A charge carrier's cyclotron mass comes from the frequency at which it circles in a magnetic field. The energy that binds it to an impurity can come from the infrared light needed to set it free. Both depend on how the carrier's inertia varies with direction, so a plot of one against the other can turn a resonance measurement into an expected binding energy, or the reverse.

Here the carrier is a hole held by a singly charged acceptor in a crystal with dielectric constant 12. It has one special axis, with mass $m_\parallel$ along it and $m_\perp$ in both directions across it. The energies are calculated from this model.

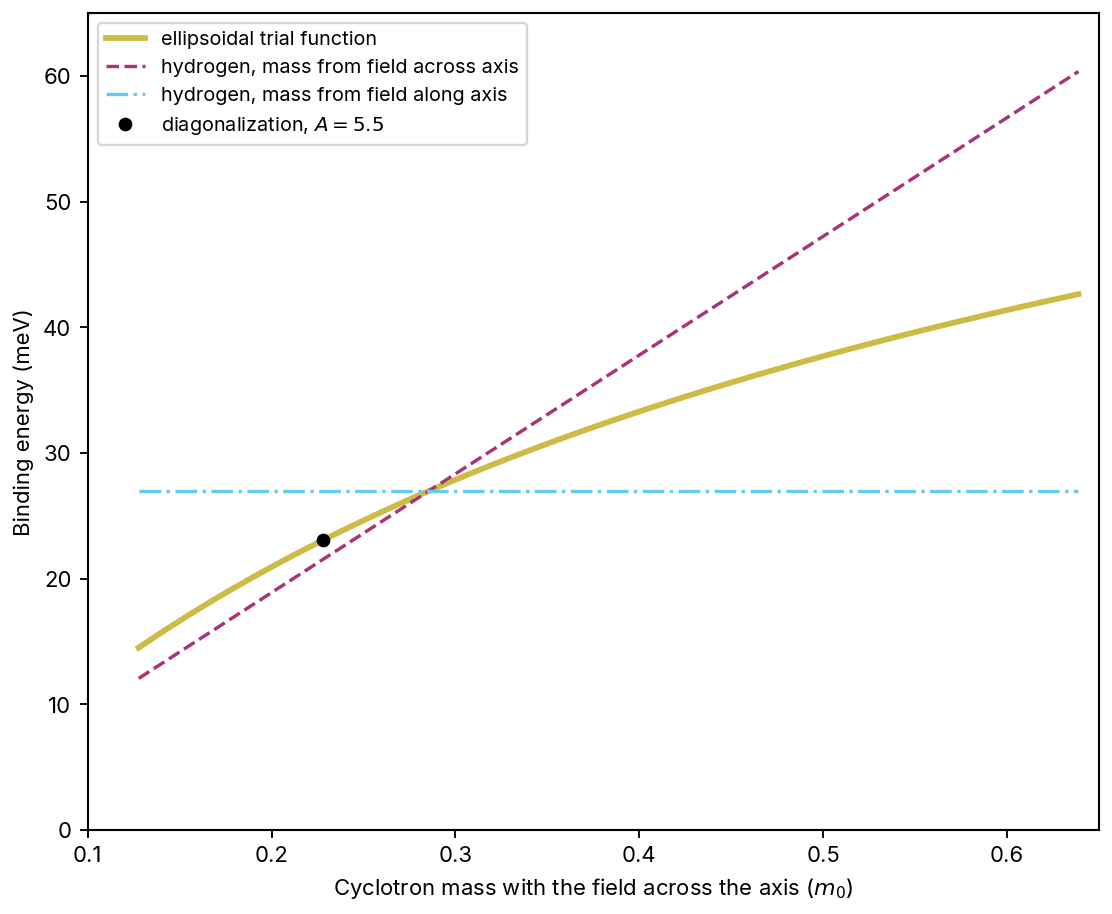

**1. Ask which masses each axis contains**

A cyclotron orbit lies in the plane perpendicular to the field. With the field along the special axis, the hole moves only in the two equivalent directions, and the cyclotron mass is $m_\perp$. With the field across the axis, the orbit uses one direction of each kind, and the mass is

$$m_c=\sqrt{m_\parallel m_\perp}.$$

This second mass is the horizontal coordinate. Throughout the plot $m_\perp$ stays fixed, so moving right means making the hole heavier along its axis only.

**2. Use the simple lines as rulers**

For a hole with the same mass $m$ in every direction, the binding energy is that of hydrogen, rescaled:

$$E=\frac{13.606\ \text{eV}}{12^2}\,\frac{m}{m_0}\approx 94.5\ \text{meV}\times\frac{m}{m_0},$$

where $m_0$ is the free-electron mass. The magenta dashed line puts $m_c$ into this formula. The light blue line puts in $m_\perp$, and is therefore flat. Each treats one cyclotron measurement as if it told the whole story.

**3. Find where the rulers agree**

All three lines meet at one point. There the two cyclotron masses are equal, so $m_\parallel=m_\perp$ and the hole is isotropic. Drop a vertical from this point to the horizontal axis and note the mass: it is the fixed $m_\perp$, and you will need it in step 6.

To the left of the meeting point the hole is lighter along its axis; to the right it is heavier. This gives the blue line a second job. Making a hole heavier in one direction lowers its kinetic energy there and can only strengthen the binding. The blue line is thus a ceiling for the true binding on the left and a floor on the right.

**4. Measure how the curve divides the gap**

The yellow curve accounts for both masses. At $m_c=0.2\,m_0$, start on the blue line and go down to the magenta one, a distance of about 8 meV. You meet yellow after about 6 meV, three quarters of the way. Repeat this at $0.4\,m_0$, now going upwards, and you meet it a little past halfway.

Close to the meeting point the fraction is two thirds, and you can derive it. In a nearly spherical bound state, the kinetic energy is shared equally among three directions. A small percentage change in $m_\parallel$ therefore changes the binding energy by one third of that percentage. The same change alters $m_c$ by one half of it, because of the square root. The ratio is

$$\frac{1/3}{1/2}=\frac23,\qquad\text{so}\qquad E\approx 94.5\ \text{meV}\times\frac{m_c^{2/3}\,m_\perp^{1/3}}{m_0}.$$

The cyclotron orbit samples the special direction as one of two, the bound state as one of three. That difference in counting is why neither resonance alone gives the binding energy.

**5. Test the rule far from its starting point**

At the right-hand end, $m_c$ is about 2.2 times its value at the meeting point, where the binding is 27 meV. The rule predicts $27\times2.2^{2/3}\approx46$ meV. Compare this with the height at which the yellow curve ends.

The shortfall has a physical limit behind it. As $m_\parallel$ grows, the hole can be squeezed into a thin disc at ever smaller cost. In the extreme case it becomes two-dimensional hydrogen, which binds four times as strongly as the three-dimensional kind with the same mass. The binding can therefore never pass $4\times27=108$ meV, while the power law would rise forever.

The yellow curve itself comes from a trial function with two adjustable radii. The black dot, from a much more flexible calculation, checks it at one pair of masses. Similar checks at both ends of the curve differ from it by less than 0.2%, so the bend is not a defect of the trial function.

**6. Read the plot backwards**

Suppose a hole that obeys this model, with the same $m_\perp$, is bound by 35 meV. Go across to the yellow curve and down: $m_c\approx0.44\,m_0$. Then $m_\parallel=m_c^2/m_\perp$, and with your mass from step 3 you should find about $0.7\,m_0$. The magenta line would have given $m_c\approx0.37\,m_0$ and $m_\parallel$ near $0.5\,m_0$. Squaring enlarges the error, so the choice of line matters.

Before using measured data, check that the carrier really has separate, ellipsoidal masses. Holes in silicon do not: their band has three components that mix as the hole moves, and this model omits the mixing. Restoring it at roughly silicon's strength, with the dot's other parameters unchanged, raises the calculated binding to about 40 meV. Compare that with the height of the dot.